Tabulated thermodynamic functions from the molecular partition function

1. Quantities, premises and conventions

The thermal properties of an ideal gas at a standard pressure p₀ can be listed in three columns against the temperature T. They are the enthalpy increment H(T) − H(0), the entropy S(T), and the Gibbs energy function

Φ(T) = −[G(T) − H(0)]/T.   (1)

We derive all three from the energy levels of one molecule, first for any molecule and then in closed form for a diatomic one. We then evaluate them for a model of nitrogen process gas.

The enthalpy H, the Gibbs energy G, the entropy S, the function Φ and the heat capacity C_p refer to one mole at p₀ = 1 bar unless another pressure is shown. Boltzmann's constant is k, Planck's constant is h, N_A is the number of molecules in one mole, and R = N_A k.

The general results rest on four premises.

P1. The gas consists of identical molecules of mass m that do not interact. It is in thermal equilibrium with respect to all their states.

P2. The energy of a molecule is the sum of the translational energy of its centre of mass and an internal energy. The internal levels are discrete and do not depend on the volume, the temperature or the translational state.

P3. The gas is dilute: the mean number of molecules in each single-molecule state is much less than 1.

P4. The container is a cube whose edge L is much longer than the thermal wavelength Λ defined in Section 3.

Two conventions fix the zeros of energy and entropy.

C1. The lowest internal level has the energy ε₀, which includes the zero-point energy of vibration. All energies in partition functions are counted from this level. We write E₀ = N_A ε₀, and Section 4 identifies E₀ with H(0).

C2. A nucleus of spin s has 2s + 1 spin states. Let g_n be the product of these numbers over the nuclei of the molecule. The tabulated functions are formed with the internal partition function divided by g_n. We first count every state, and show at the end of Section 4 what the division changes.

2. The chemical potential of a dilute gas

We use the grand canonical ensemble, in which the temperature T, the volume V and the chemical potential μ per molecule are fixed. Label the states of one molecule by j and write their energies as ε₀ + ε_j, with ε_j ≥ 0. Define

z = exp[(μ − ε₀)/kT],   x_j = z exp(−ε_j/kT).

By P1 the energy of the gas is a sum over occupied states, so each state fills independently of the others. If state j holds n molecules, it contributes the statistical weight x_jⁿ. For fermions n is 0 or 1, and the weights add to 1 + x_j. For bosons n takes every value from 0 upward, and for x_j < 1 the geometric series adds to 1/(1 − x_j). The grand partition function Ξ is the product of these factors over all states. With η = +1 for fermions and η = −1 for bosons,

ln Ξ = η Σ_j ln(1 + η x_j).   (2)

The mean occupation of state j is x_j ∂(ln Ξ)/∂x_j = x_j/(1 + η x_j). Premise P3 therefore means x_j ≪ 1. Since x_j ≤ z, this holds for all states when z ≪ 1. Each term of (2) can then be expanded:

η ln(1 + η x_j) = x_j − η x_j²/2 + …

The second term is at most z/2 times the first in magnitude. Keeping the first term removes the distinction between fermions and bosons and gives

ln Ξ = z q,   q = Σ_j exp(−ε_j/kT).   (3)

The sum q is the molecular partition function. It counts the states of one molecule, each weighted by its Boltzmann factor.

The ensemble gives the pressure through pV = kT ln Ξ, and the mean number of molecules through N = z ∂(ln Ξ)/∂z at fixed T and V. With (3) these become pV = kT zq and N = zq. Eliminating zq gives the ideal gas law, pV = NkT. Solving instead for z = N/q and taking the logarithm gives

μ = ε₀ − kT ln(q/N).   (4)

The condition z ≪ 1 now reads N ≪ q: the thermally accessible states must far outnumber the molecules.

3. Separating translation from internal motion

By P2 each energy is a sum of two independent parts. Each Boltzmann factor is then a product, and so is the sum over states:

q = q_trans q_int,   q_int = Σ_l g_l exp(−ε_l/kT).   (5)

Here l labels the internal levels, g_l is the number of states in level l, and ε_l is its energy above the lowest level. By P2 the temperature is the one variable on which q_int depends.

A particle in a cube with hard walls has the energies h²(n₁² + n₂² + n₃²)/(8mL²), where n₁, n₂ and n₃ each run over 1, 2, 3, … The translational sum is therefore the cube of a one-dimensional sum. Define the thermal wavelength

Λ = h/√(2πmkT).   (6)

Then h²/(8mL²kT) = πΛ²/(4L²), and the one-dimensional sum is Σ exp[−πΛ²n²/(4L²)] over n ≥ 1. The corresponding Gaussian integral is

∫₀^∞ exp[−πΛ²n²/(4L²)] dn = L/Λ.

The summand decreases with n and is less than 1, so the sum lies between L/Λ − 1 and L/Λ. Replacing it by the integral makes a relative error of at most Λ/L, which is small by P4. With V = L³,

q_trans = V/Λ³.   (7)

The lowest translational energy is 3πΛ²/(4L²) times kT and vanishes in the same limit. Thus ε₀ is also the lowest energy of the molecule as a whole.

4. The tabulated functions of any molecule

For a pure substance the molar Gibbs energy is G = N_A μ. Put N = N_A in (4) and multiply by N_A:

G − E₀ = −RT ln(q_trans q_int/N_A).

At the standard pressure, one mole occupies V = RT/p₀. Equations (6) and (7) then give

q_trans/N_A = kT/(p₀Λ³) = (2πm/h²)^(3/2) (kT)^(5/2)/p₀.   (8)

This is the volume per molecule, kT/p₀, measured in units of Λ³. It varies as T^(5/2): a factor T^(3/2) comes from Λ⁻³, and a factor T from the expansion of the gas at constant pressure.

Until E₀ has been identified, write Φ for −(G − E₀)/T. Then

Φ = R ln(q_trans q_int/N_A) = R ln[kT/(p₀Λ³)] + R ln q_int.   (9)

The entropy is S = −∂G/∂T at constant pressure, and the enthalpy is H = G + TS. Since G = E₀ − TΦ with E₀ constant,

S = Φ + T dΦ/dT,   H − E₀ = T² dΦ/dT.   (10)

The derivative is taken at constant p₀, so (8) supplies the temperature dependence of the first term of (9):

dΦ/dT = 5R/(2T) + R d(ln q_int)/dT.

Inserting this in (10) gives

H − E₀ = (5/2)RT + RT² d(ln q_int)/dT.   (11)

Of the first term, RT is the product pV and (3/2)RT is the translational energy. To interpret the second term, differentiate the sum in (5):

kT² d(ln q_int)/dT = (1/q_int) Σ_l g_l ε_l exp(−ε_l/kT) = ⟨ε⟩.

The angle brackets denote the thermal average over internal states. The second term of (11) is therefore N_A⟨ε⟩, the internal excitation energy of one mole.

As T → 0, the Boltzmann factor of each excited level vanishes, while the lowest level has ε_l = 0 by C1. Hence ⟨ε⟩ → 0, and the right side of (11) tends to zero. We define H(0) as this limit of the ideal-gas formula, so H(0) = E₀. It is a reference energy, and its definition does not require P3 to hold near absolute zero. The function in (9) is now the function defined in (1), and the three columns are

H(T) − H(0) = (5/2)RT + RT² d(ln q_int)/dT,   (12)

Φ = −[G − H(0)]/T = R ln(q_trans q_int/N_A) at V = RT/p₀,   (13)

S = Φ + [H(T) − H(0)]/T.   (14)

Equation (14) follows by eliminating dΦ/dT between the two relations (10). The energy ε₀ appears on none of the right sides, so the columns can be computed from the mass and the level spacings and degeneracies, without knowing the binding energy.

The heat capacity is C_p = dH/dT. Differentiating the ratio of sums that defines ⟨ε⟩ gives d⟨ε⟩/dT = (⟨ε²⟩ − ⟨ε⟩²)/(kT²). Therefore

C_p = (5/2)R + R(⟨ε²⟩ − ⟨ε⟩²)/(kT)².   (15)

A table made at p₀ also serves at any chamber pressure p at which P1 to P4 hold. Replacing p₀ by p in (8) subtracts R ln(p/p₀) from Φ. This term does not depend on T, so H is unchanged, and

G(T, p) = H(0) − TΦ(T) + RT ln(p/p₀).   (16)

Convention C2 acts in a similar way. Dividing q_int by the constant g_n lowers Φ and S by R ln g_n and leaves H and C_p unchanged. Because ln g_n is a sum of one term per nucleus, and a chemical reaction conserves the nuclei, these shifts cancel between reactants and products. From here on q_int denotes the divided sum.

5. The diatomic model and its vibration

Three further premises specify the internal levels.

P5. The molecule is diatomic and has a single, nondegenerate electronic state with no electronic angular momentum. Its energy does not depend on the nuclear spin state. If the nuclei are identical, the electronic state is totally symmetric (¹Σg⁺).

P6. The molecule rotates as a rigid rotor with moment of inertia I and vibrates as a harmonic oscillator with frequency ν. Its levels, counted from the lowest, are

ε(J, v) = kθ_r J(J + 1) + kθ_v v,   J, v = 0, 1, 2, …

The rotational temperature is θ_r = h²/(8π²Ik), and the vibrational temperature is θ_v = hν/k. Each J has 2J + 1 orientation states.

P7. The temperature is high on the rotational scale: T ≫ θ_r. No condition is placed on T/θ_v.

The oscillator's lowest level lies hν/2 above the minimum of its potential. If E_min is the molar energy at that minimum, C1 gives H(0) = E_min + Rθ_v/2. The zero-point energy is thus contained in H(0) and is absent from the sums below.

The two energies in P6 add, so q_int = q_rot q_vib. The logarithm in (13) turns this product into a sum, and each motion contributes its own term to each column. We use the abbreviations

y = θ_r/T,   u = θ_v/T.

The vibrational sum is a geometric series:

q_vib = Σ_v exp(−uv) = 1/(1 − e^(−u)).   (17)

Its logarithm has the derivative d(ln q_vib)/du = −1/(e^u − 1). Since T² d/dT = −θ_v d/du, the vibrational terms of (13) and (12) are

Φ_vib = −R ln(1 − e^(−u)),   H_vib = Rθ_v/(e^u − 1).   (18)

6. The rotational sum

For unlike nuclei, each rotational state combines with all g_n nuclear spin states. After the division by g_n, the rotational partition function equals

Z(y) = Σ_J f(J),   f(J) = (2J + 1) exp[−yJ(J + 1)].

By P7, y is small. The function f is smooth and vanishes at infinity together with its derivatives, so the Euler–Maclaurin formula gives the asymptotic expansion

Z = ∫₀^∞ f dJ + f(0)/2 − f′(0)/12 + f‴(0)/720 − …

The substitution w = J(J + 1), with dw = (2J + 1) dJ, turns the integral into ∫₀^∞ e^(−yw) dw = 1/y. The values at J = 0 are

f(0) = 1,   f′(0) = 2 − y,   f‴(0) = −12y + 12y² − y³.

The part of f that is linear in y is the cubic polynomial −y(2J³ + 3J² + J). The fifth and higher derivatives at J = 0 are therefore of order y² or smaller. Collecting the constant terms gives 1/2 − 1/6 = 1/3, and collecting the terms in y gives 1/12 − 1/60 = 1/15. Hence

Z = (1/y)[1 + y/3 + y²/15 + O(y³)],   (19)

where O(y³) stands for terms of third and higher order. Apply ln(1 + a) = a − a²/2 + … to the bracket. The coefficient of y² becomes 1/15 − 1/18 = 1/90, so

ln Z = −ln y + y/3 + y²/90 + O(y³).   (20)

7. Identical nuclei and the symmetry number

Two identical nuclei of spin s have g_n = (2s + 1)² spin states. Of these, (s + 1)(2s + 1) are symmetric under exchange of the nuclei and s(2s + 1) are antisymmetric. For the electronic state of P5, exchange multiplies the spatial wave function by (−1)^J.

The total wave function must be symmetric for integer s and antisymmetric for half-integer s. For integer s, even J therefore goes with the symmetric spin states and odd J with the antisymmetric ones. For half-integer s the assignment is reversed. In both cases J = 0 is allowed, so the energy zero of P6 stands.

Introduce the alternating sum

D(y) = Σ_J (−1)^J f(J).

The sum of f over even J is (Z + D)/2, and the sum over odd J is (Z − D)/2. The spin weights of even and odd J add to (2s + 1)² and differ by ±(2s + 1), with the upper sign for integer s. Weighting the two sums and dividing by g_n gives

q_rot = Z/2 ± D/[2(2s + 1)].   (21)

To find the size of D, put x = J + 1/2. Then J(J + 1) = x² − 1/4 and (−1)^J (2J + 1) = 2x sin(πx). The summand is even in x, so D is e^(y/4) times the sum of x sin(πx) exp(−yx²) over all half-integers x, positive and negative.

Poisson's summation formula applies to this smooth, rapidly decreasing function. It replaces the sum by a sum over all integers n of (−1)ⁿ times the integral of the function multiplied by cos(2πnx). The product sin(πx) cos(2πnx) splits into sines of the form sin(bx), with b an odd multiple of π. Each of them needs the Gaussian integral over the whole real line

∫ x sin(bx) exp(−yx²) dx = [b√π/(2y^(3/2))] exp[−b²/(4y)].

Collecting the terms with equal magnitude of b gives

D = e^(y/4) (π/y)^(3/2) Σ_(n≥0) (−1)ⁿ (2n + 1) exp[−(2n + 1)²π²/(4y)].   (22)

The leading term contains exp[−π²/(4y)], which falls faster than any power of y as y → 0. Thus D contributes nothing to any order of the expansion (19), and the nuclear spin drops out of (21). Both kinds of molecule are covered by

q_rot = Z/σ,   (23)

where the symmetry number σ is 1 for unlike nuclei and 2 for identical nuclei.

8. Closed forms for the diatomic gas

Equations (20) and (23) give the rotational term of Φ. The rotational enthalpy follows from T² d/dT = −θ_r d/dy. The series may be differentiated term by term, because the Euler–Maclaurin formula applied to ∂f/∂y yields the differentiated series. The results are

Φ_rot = R[ln(T/(σθ_r)) + y/3 + y²/90 + …],   (24)

H_rot = −Rθ_r(−1/y + 1/3 + y/45 + …) = RT − Rθ_r/3 − Rθ_r²/(45T) − …   (25)

The symmetry number is a constant factor in q_rot, so it enters Φ and S but not H.

Now add translation, rotation and vibration, keeping the terms of Φ/R and H/(RT) through first order in y. Equations (12) and (13) become

H(T) − H(0) = (7/2)RT − Rθ_r/3 + Rθ_v/[exp(θ_v/T) − 1],   (26)

Φ = R{ln[kT/(p₀Λ³)] + ln[T/(σθ_r)] + θ_r/(3T) − ln(1 − e^(−u))}.   (27)

In the sum (14), the term +Rθ_r/(3T) from (27) cancels the term −Rθ_r/(3T) from (26). This leaves

S = R{ln[kT/(p₀Λ³)] + ln[T/(σθ_r)] + 7/2 + u/(e^u − 1) − ln(1 − e^(−u))}.   (28)

The constant −Rθ_r/3 also disappears when (26) is differentiated:

C_p = R[7/2 + u²e^u/(e^u − 1)²].   (29)

The first-order rotational correction must therefore be kept in both (26) and (27), or dropped from both. Keeping it in one of them alone would shift the entropy computed from (14) by Rθ_r/(3T).

Equations (26) to (29) hold under P1 to P7. By (24) and (25), the first omitted terms are −RTy²/45 in H, +Ry²/90 in Φ, −Ry²/90 in S and +Ry²/45 in C_p. The limit T → 0 that defines H(0) is taken in (12), since P7 excludes it from (26).

9. Numerical illustration: a model of N₂

Take T = 298.15 K, p₀ = 1 bar and a molecule of mass m = 28 amu with two identical nuclei, so that σ = 2. As a model of N₂ we assume P5 and P6, with the round assumed parameters θ_r = 2.9 K and θ_v = 3400 K and an assumed nuclear spin s = 1. The results below are those of this model.

One mole occupies V = 0.02479 m³, which is a cube of edge L = 0.292 m. The thermal wavelength (6) is Λ = 0.01911 nm. The reduced variables are y = 0.009727 and u = 11.40. Equations (8), (17), (19) and (23) give

q_trans/N_A = 5.901 × 10⁶,

q_rot = 51.57,

q_vib − 1 = 1.12 × 10⁻⁵.

These values satisfy the conditions of the derivation. For P3, with the nuclear spin states restored, z = N_A/(g_n q_trans q_rot q_vib) = 3.7 × 10⁻¹⁰. For P4, Λ/L = 6.6 × 10⁻¹¹. For P7, T/θ_r = 103, and the leading term of (22) gives D/Z = 3.8 × 10⁻¹⁰⁹.

The terms of (26) to (29) are listed below. The translation row includes the contribution of pV.

Motion | H − H(0), J/mol | Φ, J/(mol K) | S, J/(mol K) | C_p, J/(mol K)
Translation | 6197.4 | 129.63 | 150.41 | 20.79
Rotation | 2470.9 | 32.78 | 41.07 | 8.31
Vibration | 0.32 | 9.3 × 10⁻⁵ | 0.0012 | 0.012
Total | 8668.6 | 162.41 | 191.49 | 29.11

Translation supplies the largest part of each column. In the enthalpy, (7/2)RT is 8676.3 J/mol. The rotational constant subtracts 8.0 J/mol, which is more than the 0.3 J/mol that vibration adds.

The plot below follows C_p from (29) and [H(T) − H(0)]/T from (26) over a wide range of temperature, for the same model with θ_r = 2.9 K and θ_v = 3400 K. At the low end vibration is frozen out: C_p stays at (7/2)R, while the rotational constant holds [H(T) − H(0)]/T below that value by Rθ_r/(3T). Above the temperature of the table, vibration becomes excited and raises both curves toward (9/2)R, with C_p already close to this limit at T = θ_v and the enthalpy term lagging behind.

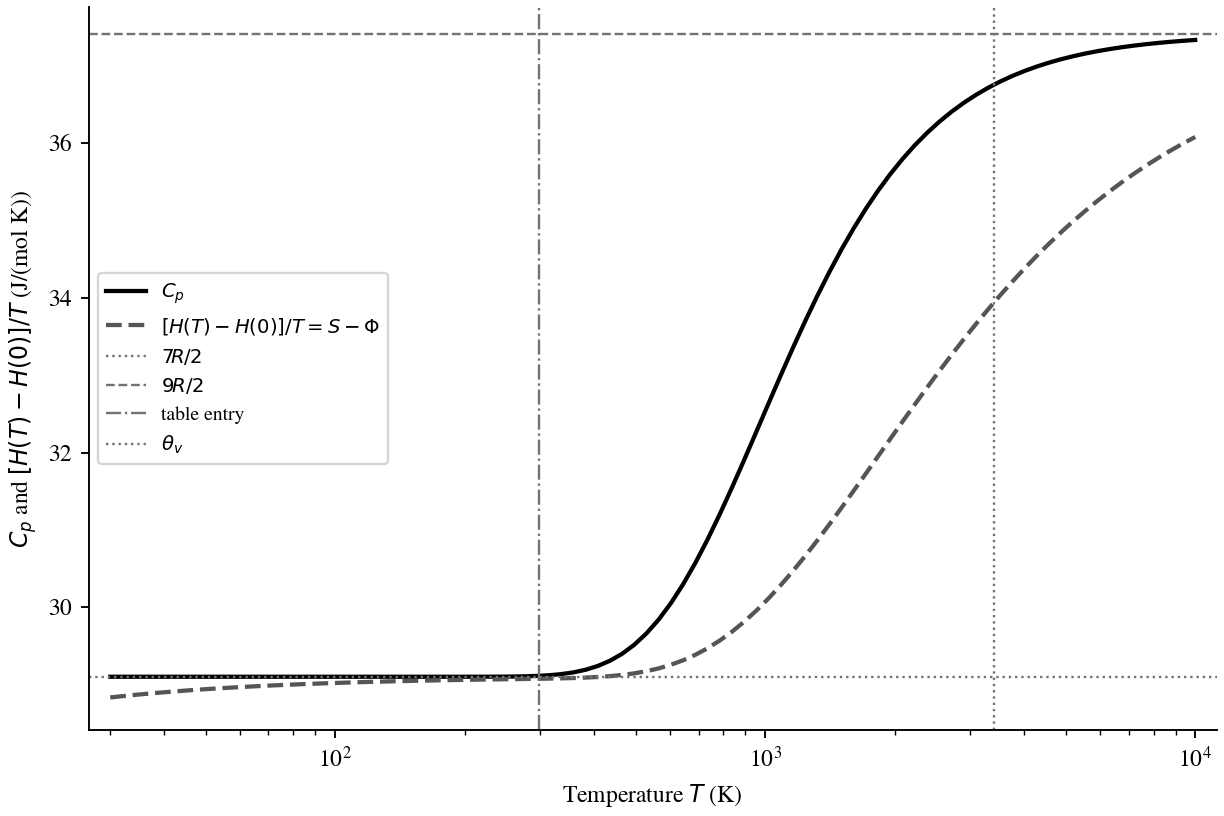

As a check on the expansion, evaluate (12) by summing directly over the levels up to J = 80 and v = 10, with the spin weights of Section 7 for even and odd J. The direct sum minus the closed form (26) is −0.0052 J/mol. The first omitted term, −Rθ_r²/(45T), is −0.0052 J/mol and accounts for this difference to within 1 percent.

By (16), the chemical potential at p₀ is μ − ε₀ = −TΦ/N_A = −0.502 eV per molecule. A nitride film that exchanges nitrogen atoms with this gas is in equilibrium when its chemical potential per nitrogen atom equals μ/2. With convention C2 applied to both phases, that value lies 0.251 eV below ε₀/2.

The table entries of the model gas at 298.15 K and 1 bar are

H(T) − H(0) = 8.669 kJ/mol,

−[G − H(0)]/T = 162.41 J/(mol K),

and, on adding [H(T) − H(0)]/T = 29.07 J/(mol K) to the second entry as (14) requires,

S = 191.49 J/(mol K).